# Density homogeneity and combined scaling exponents: solution key

## Question and conventions

Hartree atomic units are used. The spin-summed electron density is $n(\mathbf r)$, the electron number is $N=\int n\,d^3r$, and integrals run over all three-dimensional space. For positive $\xi$, $\gamma$ and $\zeta$, define density scaling, coordinate scaling and combined scaling by

$$n\to\xi n,\qquad n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r),\qquad n^{[\zeta]}(\mathbf r)=\zeta^2n(\zeta^{1/3}\mathbf r).\tag{1}$$

The three scaled densities hold $\xi N$, $N$ and $\zeta N$ electrons. Functionals are taken to be defined for every real $N>0$, on a set of densities that is closed under these scalings. A functional $F$ has **density degree** $k$ and **coordinate degree** $p$ if, for every density of the set,

$$F[\xi n]=\xi^kF[n],\qquad F[n_\gamma]=\gamma^pF[n].\tag{2}$$

The functional derivative $v_F[n](\mathbf r)=\delta F/\delta n(\mathbf r)$ is defined by $\delta F=\int v_F\,\delta n\,d^3r$, where $\delta n$ may change the electron number.

**(a), (b)** Prove the following three statements by two different methods. A functional with the degrees (2) obeys

$$\int n\,\frac{\delta F}{\delta n}\,d^3r=kF[n],\tag{3}$$

$$F[n^{[\zeta]}]=\zeta^{\sigma}F[n],\qquad \sigma=k+\frac p3,\tag{4}$$

and a local functional $\int n^k\,d^3r$ has

$$p=3(k-1).\tag{5}$$

By each method find $k$, $p$ and $\sigma$ for the Thomas–Fermi, Hartree, Dirac, von Weizsäcker and gradient exchange functionals:

$$T_{\rm TF}=C_F\int n^{5/3}d^3r,\qquad U=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

$$E_{\rm D}=-C_x\int n^{4/3}d^3r,\qquad T_{\rm W}=\frac18\int\frac{|\nabla n|^2}{n}\,d^3r,\qquad E_{\rm gx}=-b\int\frac{|\nabla n|^2}{n^{4/3}}\,d^3r.$$

Here $C_F=\tfrac3{10}(3\pi^2)^{2/3}$, $C_x=\tfrac34(3/\pi)^{1/3}$, and $b$ is a nonzero constant.

**(c)** Find the effective density degree of the non-interacting kinetic energy $T_s$, and of the combination $T_{\rm TF}+\lambda T_{\rm W}$, for model atoms from Li to F. Compare it with the values $1$ and $5/3$.

**(d)** State what each route assumes.

A constant prefactor does not change a degree. Apart from their prefactors, all the functionals above except $U$ belong to the family

$$I_{a,m}[n]=\int n^a\,|\nabla n|^m\,d^3r,\qquad m=0\ \text{or}\ 2,\tag{6}$$

so each route needs two calculations, one for $I_{a,m}$ and one for $U$.

## (a) Route A: finite transformations and changes of variable

This route applies the scalings to the value of the functional and reads off the powers.

### A1. The Euler relation

Put $\xi=1+\epsilon$ in the first part of (2). The density changes by $\delta n=\epsilon n$, so the definition of the functional derivative gives

$$F[(1+\epsilon)n]=F[n]+\epsilon\int n\,v_F\,d^3r+o(\epsilon).$$

The other side of the same equation is

$$(1+\epsilon)^kF[n]=F[n]+\epsilon\,kF[n]+o(\epsilon).$$

Subtract $F[n]$, divide by $\epsilon$ and let $\epsilon\to0$. The result is (3).

### A2. The combined scaling as a product

Choose $\gamma=\zeta^{1/3}$, so that $\gamma^3=\zeta$. Then

$$n^{[\zeta]}(\mathbf r)=\zeta\cdot\gamma^3n(\gamma\mathbf r)=\zeta\,n_\gamma(\mathbf r).$$

The combined scaling is therefore a coordinate scaling by $\zeta^{1/3}$ followed by a density scaling by $\zeta$. Apply the first part of (2) to the density $n_\gamma$, and then the second part to $n$:

$$F[n^{[\zeta]}]=\zeta^kF[n_\gamma]=\zeta^k\gamma^pF[n]=\zeta^{k+p/3}F[n].$$

This is (4).

### A3. Local and gradient forms

Under $n\to\xi n$ both $n$ and $|\nabla n|$ gain a factor $\xi$, so $I_{a,m}$ gains $\xi^{a+m}$. For coordinate scaling put $\mathbf x=\gamma\mathbf r$. The density becomes $\gamma^3n(\mathbf x)$, its gradient becomes $\gamma^4\nabla_xn(\mathbf x)$, and the volume element is $\gamma^{-3}d^3x$. Hence

$$I_{a,m}[n_\gamma]=\gamma^{3a+4m-3}\,I_{a,m}[n].$$

The degrees are

$$k=a+m,\qquad p=3a+4m-3=3(k-1)+m.\tag{7}$$

For $m=0$ the functional is $\int n^k\,d^3r$, and (7) reduces to (5).

The converse also holds. Let $F=\int f(n)\,d^3r$, with $f(0)=0$, have coordinate degree $p$. Take a density equal to $1$ inside a region of volume $V$ and zero outside. Its scaled form equals $\gamma^3$ inside a volume $V/\gamma^3$, so (2) requires

$$\gamma^{-3}V f(\gamma^3)=\gamma^pVf(1).$$

With $t=\gamma^3$ this reads $f(t)=f(1)\,t^{1+p/3}$. A local functional of coordinate degree $p$ is thus a single power with $k=1+p/3$. In particular, $p=2$ forces the power $5/3$ and $p=1$ forces the power $4/3$.

### A4. The Hartree functional

The integrand of $U$ contains two factors of the density, so $k=2$. Under coordinate scaling put $\mathbf x=\gamma\mathbf r$ and $\mathbf x'=\gamma\mathbf r'$. The factor $\gamma^6$ from the two densities cancels the factor $\gamma^{-6}$ from the two volume elements. The kernel becomes $\gamma/|\mathbf x-\mathbf x'|$, so $U[n_\gamma]=\gamma U[n]$ and $p=1$.

### A5. The exponents

Inserting each pair $(a,m)$ in (7), and the degrees in (4), gives:

| Functional | $a$ | $m$ | $k$ | $p$ | $\sigma=k+p/3$ |
|---|---|---|---|---|---|
| Thomas–Fermi | $5/3$ | $0$ | $5/3$ | $2$ | $7/3$ |
| Hartree | – | – | $2$ | $1$ | $7/3$ |
| Dirac | $4/3$ | $0$ | $4/3$ | $1$ | $5/3$ |
| von Weizsäcker | $-1$ | $2$ | $1$ | $2$ | $5/3$ |
| Gradient exchange | $-4/3$ | $2$ | $2/3$ | $1$ | $1$ |

Eliminating $k$ between (4) and (7) gives $\sigma=1+(2p-m)/3$ for the family (6). At fixed $p$, two powers of the gradient lower $\sigma$ by $2/3$. This is the step from $T_{\rm TF}$ to $T_{\rm W}$, and also the step from $E_{\rm D}$ to $E_{\rm gx}$.

## (b) Route B: potentials, line integrals and a differential equation

This route works with the potential $v_F$ and uses no result of Route A. Define $Dn=3n+\mathbf r\cdot\nabla n$ and the two moments

$$K[n]=\int v_F[n]\;n\,d^3r,\qquad P[n]=\int v_F[n]\;Dn\,d^3r.$$

Along a differentiable path of densities $n_t$, the chain rule gives

$$\frac{d}{dt}F[n_t]=\int v_F[n_t]\,\frac{\partial n_t}{\partial t}\,d^3r.\tag{8}$$

### B1. Scaling of the potential

Vary $n$ in both parts of (2), holding $\xi$ and $\gamma$ fixed. The first part gives

$$\xi\int v_F[\xi n]\,\delta n\,d^3r=\xi^k\int v_F[n]\,\delta n\,d^3r.$$

In the second part the variation of $n_\gamma$ is $\gamma^3\delta n(\gamma\mathbf r)$, and with $\mathbf x=\gamma\mathbf r$ it gives

$$\int v_F[n_\gamma](\mathbf x/\gamma)\,\delta n(\mathbf x)\,d^3x=\gamma^p\int v_F[n](\mathbf x)\,\delta n(\mathbf x)\,d^3x.$$

Since $\delta n$ is arbitrary, the kernels on the two sides agree:

$$v_F[\xi n](\mathbf r)=\xi^{k-1}v_F[n](\mathbf r),\qquad v_F[n_\gamma](\mathbf r)=\gamma^p\,v_F[n](\gamma\mathbf r).\tag{9}$$

### B2. Two line integrals

Integrate (8) along the path $\xi n$ from $\xi=1$ to $\xi=2$. The tangent to the path is $n$. By (2) the functional changes by $(2^k-1)F[n]$, and by (9) the integrand is $\xi^{k-1}K[n]$. Therefore

$$(2^k-1)\,F[n]=K[n]\int_1^2\xi^{k-1}d\xi.$$

For every real $k$ the integral on the right is positive, and $2^k-1$ equals $k$ times that integral. Dividing by it gives $K=kF$, which is (3).

Next take the path $n_\gamma$ from $\gamma=1$ to $\gamma=2$. Its tangent is $\partial n_\gamma/\partial\gamma=\gamma^2(Dn)(\gamma\mathbf r)$. With (9), the right side of (8) becomes $\gamma^{p+2-3}P[n]$, so

$$(2^p-1)\,F[n]=P[n]\int_1^2\gamma^{p-1}d\gamma.$$

The same division gives $P=pF$. The two moment relations are

$$K[n]=kF[n],\qquad P[n]=pF[n].\tag{10}$$

Conversely, suppose that (10) holds for every density. The tangents satisfy $\xi\,\partial_\xi(\xi n)=\xi n$ and $\gamma\,\partial_\gamma n_\gamma=Dn_\gamma$. Equation (8) then gives $\xi\,dF/d\xi=kF$ on the first path and $\gamma\,dF/d\gamma=pF$ on the second. The solutions are the power laws (2), so the degrees of a functional can be found by evaluating its two moments.

### B3. The differential equation for combined scaling

Differentiating the last definition in (1) gives

$$\zeta\,\frac{\partial n^{[\zeta]}}{\partial\zeta}=2n^{[\zeta]}+\frac13\,\mathbf r\cdot\nabla n^{[\zeta]}=n^{[\zeta]}+\frac13\,Dn^{[\zeta]}.$$

Write $\Phi(\zeta)=F[n^{[\zeta]}]$. Insert this tangent in (8), and use (10) at the density $n^{[\zeta]}$:

$$\zeta\,\frac{d\Phi}{d\zeta}=K[n^{[\zeta]}]+\frac13P[n^{[\zeta]}]=\Big(k+\frac p3\Big)\Phi.$$

It follows that $\zeta^{-(k+p/3)}\Phi(\zeta)$ has zero derivative. Its value at $\zeta=1$ is $F[n]$, which proves (4).

### B4. Moments of the local and gradient forms

Let $e=n^a|\nabla n|^m$ be the integrand of (6), and put $\mathbf q=\partial e/\partial(\nabla n)$. The Euler–Lagrange formula gives the potential

$$v_F=\frac{\partial e}{\partial n}-\nabla\cdot\mathbf q.$$

For $m=0$ this is $a\,n^{a-1}$. For $m=2$ it is $-a\,n^{a-1}|\nabla n|^2-2n^a\nabla^2n$. In both cases $n\,\partial e/\partial n=a\,e$ and $\mathbf q\cdot\nabla n=m\,e$. One integration by parts, with vanishing surface terms, gives

$$K=\int\Big(n\frac{\partial e}{\partial n}+\mathbf q\cdot\nabla n\Big)d^3r=(a+m)\,I_{a,m}.$$

For the second moment use $\nabla(\mathbf r\cdot\nabla n)=\nabla n+(\mathbf r\cdot\nabla)\nabla n$. Integration by parts gives

$$\int v_F\;\mathbf r\cdot\nabla n\,d^3r=\int\Big[\frac{\partial e}{\partial n}\,\mathbf r\cdot\nabla n+\mathbf q\cdot(\mathbf r\cdot\nabla)\nabla n+\mathbf q\cdot\nabla n\Big]d^3r.$$

By the chain rule the first two terms add up to $\mathbf r\cdot\nabla e$. Because $\nabla\cdot\mathbf r=3$, their integral is $-3I_{a,m}$. The third term contributes $mI_{a,m}$. Adding three times the first moment $K$ yields

$$P=\big[3(a+m)+m-3\big]\,I_{a,m}.$$

Comparison with (10) gives $k=a+m$ and $p=3(k-1)+m$. The case $m=0$ is (5).

For the converse, take $F=\int f(n)\,d^3r$, whose potential is $f'(n)$. Since $f'(n)\,\mathbf r\cdot\nabla n=\mathbf r\cdot\nabla f(n)$, one integration by parts gives $P=3\int(nf'-f)\,d^3r$. The relation $P=pF$ then says that

$$\int g(n)\,d^3r=0,\qquad g(t)=3tf'(t)-(3+p)f(t),$$

for every density. Varying $n$ shows that $g'=0$, so $g$ is constant. The constant is zero because the integral over all space converges. The equation $3tf'=(3+p)f$ has the solution $f\propto t^{1+p/3}$, so $k=1+p/3$.

### B5. Moments of the Hartree functional

The potential is $v_U(\mathbf r)=\int n(\mathbf r')\,|\mathbf r-\mathbf r'|^{-1}d^3r'$, which gives $K=2U$. Since $Dn=\nabla\cdot(\mathbf r\,n)$, integration by parts turns the second moment into a virial:

$$P=-\int n\;\mathbf r\cdot\nabla v_U\,d^3r=\iint n(\mathbf r)\,n(\mathbf r')\,\frac{\mathbf r\cdot(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,d^3r\,d^3r'.$$

Exchange $\mathbf r$ and $\mathbf r'$ and average the two forms. The numerator becomes $\tfrac12|\mathbf r-\mathbf r'|^2$, so $P=U$.

### B6. The exponents

By B3, the exponent is $\sigma=(K+P/3)/F$. The moments found in B4 and B5 give

$$\sigma_{\rm TF}=\tfrac53+\tfrac23=\tfrac73,\qquad \sigma_U=2+\tfrac13=\tfrac73,$$

$$\sigma_{\rm D}=\tfrac43+\tfrac13=\tfrac53,\qquad \sigma_{\rm W}=1+\tfrac23=\tfrac53,\qquad \sigma_{\rm gx}=\tfrac23+\tfrac13=1.$$

These agree with Route A.

## (c) Effective homogeneity of the kinetic energy

For a positive functional $T$, define the effective density degree at a given density by

$$k_{\rm eff}[n]=\frac{d\ln T[\xi n]}{d\ln\xi}\bigg|_{\xi=1}=\frac1{T[n]}\int n\,\frac{\delta T}{\delta n}\,d^3r.\tag{11}$$

The first form belongs to Route A and the second to Route B. If $T$ has a density degree $k$, then $k_{\rm eff}=k$ at every density.

### C1. The combination of Thomas–Fermi and von Weizsäcker terms

Let $T_\lambda=T_{\rm TF}+\lambda T_{\rm W}$ with $\lambda>0$. Route A gives $T_\lambda[\xi n]=\xi^{5/3}T_{\rm TF}+\lambda\xi T_{\rm W}$, and Route B gives $K=\tfrac53T_{\rm TF}+\lambda T_{\rm W}$. Either form of (11) then yields

$$k_{\rm eff}=1+\frac23\,w,\qquad w=\frac{T_{\rm TF}}{T_{\rm TF}+\lambda T_{\rm W}}.\tag{12}$$

Both terms are positive, so $0<w<1$ and $1<k_{\rm eff}<5/3$. Under combined scaling the ratio $T_{\rm W}/T_{\rm TF}$ is multiplied by $\zeta^{5/3-7/3}=\zeta^{-2/3}$. Hence $k_{\rm eff}$ rises monotonically from $1$ to $5/3$ as $\zeta$ runs from zero to infinity.

### C2. A lower bound for the non-interacting kinetic energy

Define $T_s[n]$ as the minimum of $\tfrac12\sum_i\nu_i\int|\nabla\phi_i|^2d^3r$ over orthonormal spin orbitals $\phi_i$ and occupations $0\le\nu_i\le1$ that give the density $n$. The map $\phi_i\to\gamma^{3/2}\phi_i(\gamma\mathbf r)$ takes the admissible sets for $n$ one to one into those for $n_\gamma$. It multiplies each kinetic energy by $\gamma^2$, so $T_s$ has $p=2$.

For $\xi<1$ the minimising orbitals of $n$, with occupations $\xi\nu_i$, are admissible for $\xi n$. Thus $T_s[\xi n]\le\xi T_s[n]$, or

$$\frac{T_s[n]-T_s[\xi n]}{1-\xi}\ge T_s[n].$$

Letting $\xi\to1$ gives $k_{\rm eff}\ge1$ wherever the derivative in (11) exists.

### C3. Model atoms

Assume a model atom of $N=Z$ non-interacting electrons in the potential $v=-Z/r$. An orbital of principal quantum number $j$ has energy $\varepsilon_j=-Z^2/(2j^2)$. By the virial theorem its kinetic energy is $-\varepsilon_j$ and its potential energy is $2\varepsilon_j$, so $\int nv\,d^3r=-2T_s$.

Let $\mu$ be the energy of the partly filled shell. Levels below $\mu$ are full and levels above it are empty, so the ground state minimises $\sum_i\nu_i(\varepsilon_i-\mu)$, where $\varepsilon_i$ is the energy of spin orbital $i$. Its density therefore minimises $T_s[n]+\int(v-\mu)\,n\,d^3r$ over densities of any electron number. Stationarity along $\xi n$, or equivalently the Euler equation $\delta T_s/\delta n=\mu-v$ inserted in (11), gives

$$k_{\rm eff}=\frac{N\mu-\int nv\,d^3r}{T_s}=2+\frac{N\mu}{T_s}.\tag{13}$$

From Li to F, that is for $3\le N\le9$, two electrons fill the first shell and $N-2$ electrons partly fill the second. Then $\mu=-Z^2/8$, and

$$T_s=Z^2\Big(1+\frac{N-2}{8}\Big)=\frac{Z^2(N+6)}{8},\qquad k_{\rm eff}=1+\frac{6}{N+6}.\tag{14}$$

This falls from $5/3$ at $N=3$ to $7/5$ at $N=9$, so all seven model atoms have $1<k_{\rm eff}\le5/3$. Because $k_{\rm eff}$ changes from one density to another, $T_s$ has no single density degree.

To evaluate (12) on the same atoms, fill $2s$ before $2p$ and spread the $2p$ electrons equally over the three orbitals. With $x=Zr$ and subshell populations $N_{2s}$ and $N_{2p}$, the hydrogenic orbitals give

$$n=\frac{Z^3}{\pi}\Big[2e^{-2x}+\frac{N_{2s}}{32}(2-x)^2e^{-x}+\frac{N_{2p}}{96}\,x^2e^{-x}\Big].$$

At fixed populations $Z$ acts as a coordinate scale factor. All three kinetic functionals have $p=2$, so each is proportional to $Z^2$. Radial quadrature, with an assumed weight $\lambda$ = 1/9, gives the following values for the model, with energies in hartree.

| Model atom | $N$ | $T_{\rm TF}/Z^2$ | $T_{\rm W}/Z^2$ | $k_{\rm eff}$ of $T_\lambda$ | $T_s/Z^2$ | $k_{\rm eff}$ of $T_s$ |
|---|---|---|---|---|---|---|
| Li | 3 | 1.004 | 1.018 | 1.599 | 1.125 | 1.667 |
| Be | 4 | 1.107 | 1.072 | 1.602 | 1.250 | 1.600 |
| B | 5 | 1.201 | 1.051 | 1.608 | 1.375 | 1.545 |
| C | 6 | 1.310 | 1.043 | 1.613 | 1.500 | 1.500 |
| N | 7 | 1.435 | 1.042 | 1.617 | 1.625 | 1.462 |
| O | 8 | 1.573 | 1.047 | 1.621 | 1.750 | 1.429 |
| F | 9 | 1.725 | 1.056 | 1.624 | 1.875 | 1.400 |

The upper limit $5/3$ is not a general bound on $T_s$. For $N=11$ the model has one electron in the third shell, so $\mu=-Z^2/18$ and $T_s=Z^2(2+1/18)$. Equation (13) then gives $k_{\rm eff}$ = 1.703, which exceeds $5/3$.

The electron number $N=Z$ runs from Li to F in the figure, which compares $k_{\rm eff}$ of $T_s$ from (14) with that of $T_\lambda$ at fixed $\lambda$ = 1/9. In this range both lie above the von Weizsäcker degree $1$, and neither exceeds the Thomas–Fermi degree $5/3$. They nearly coincide at Be, but their trends are opposite: the value for $T_s$ falls from $5/3$ to $7/5$, while that for $T_\lambda$ rises slowly from 1.599 to 1.624.

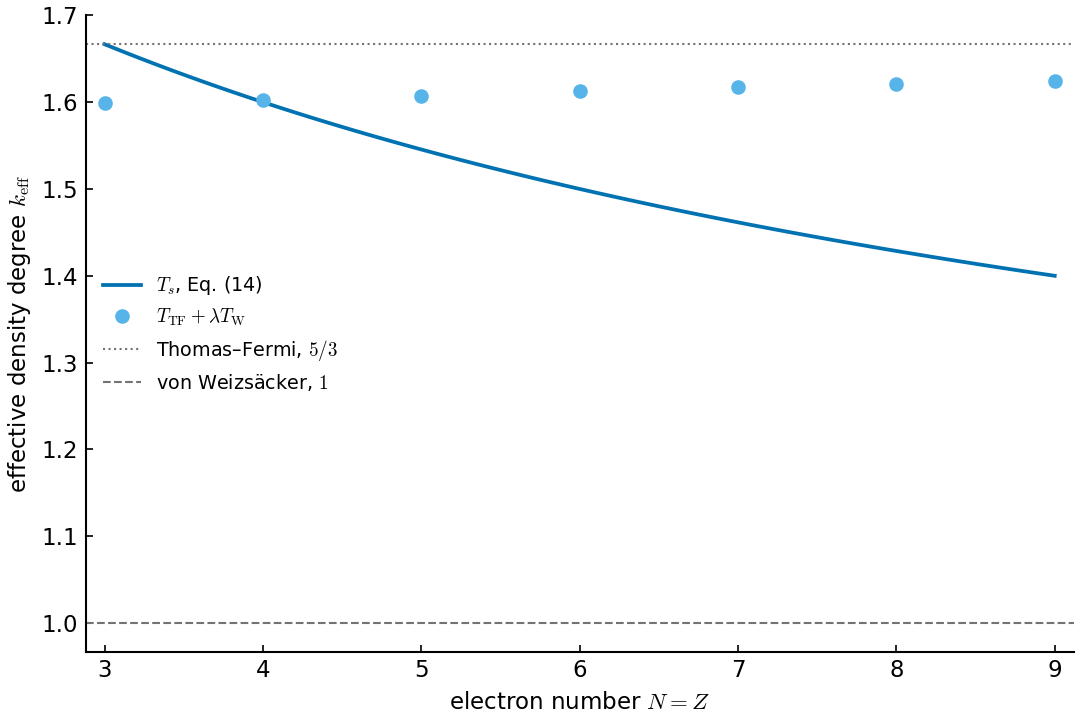

## (d) What each route assumes

**Both routes.** Space is three-dimensional, the integrals converge, and the set of densities is closed under the scalings (1). The functional is defined for non-integer $N$, and this fixes the additive constant in $v_F$. Adding a constant $C$ to $v_F$ would change $K$ by $CN$. It would leave $P$ unchanged, because $\int Dn\,d^3r=0$. The Euler relation (3) therefore depends on how $F$ is defined as $N$ varies, while the relation $P=pF$ does not.

**Route A.**

- The proof of (4) uses the two finite laws (2) and needs no derivative of $F$.
- The proof of (3) needs the functional derivative at the single density $n$, applied to the variation $\delta n=\epsilon n$.
- The degrees of the five functionals follow from changes of variable. They involve at most first derivatives of the density and no surface terms.
- The converse for local forms admits step densities and takes $f(0)=0$. It places no smoothness condition on $f$.

**Route B.**

- The potential $v_F$ exists at every density on the paths used, and the right side of (8) is continuous along them.
- The density is positive and twice differentiable, apart from a possible cusp at the origin where its gradient stays bounded.
- The fluxes of $n\mathbf q$, $(\mathbf r\cdot\nabla n)\mathbf q$, $\mathbf r\,e$ and $\mathbf r\,n\,v_U$ vanish at infinity and around the cusp. For a density that decays as a power of $r$ times an exponential, the first three decay as a power of $r$ times $n^k$, and the last decays as $n$. All five functionals have $k>0$, so the condition at infinity is met. At the cusp the four fields are bounded, and their flux through a shrinking sphere tends to zero.
- The converse for local forms needs $f$ to be twice continuously differentiable for positive argument, and the flux of $\mathbf r\,f(n)$ to vanish. It needs no step densities.

**The application.** The bounds $1<k_{\rm eff}<5/3$ for $T_\lambda$ rest on $\lambda>0$ and on finite, positive $T_{\rm TF}$ and $T_{\rm W}$. The bound $k_{\rm eff}\ge1$ for $T_s$ rests on its definition with fractional occupations and on differentiability along $\xi n$. Equation (14) assumes in addition non-interacting electrons in a Coulomb potential, with a full first shell and a partly filled second shell that fixes $\mu$.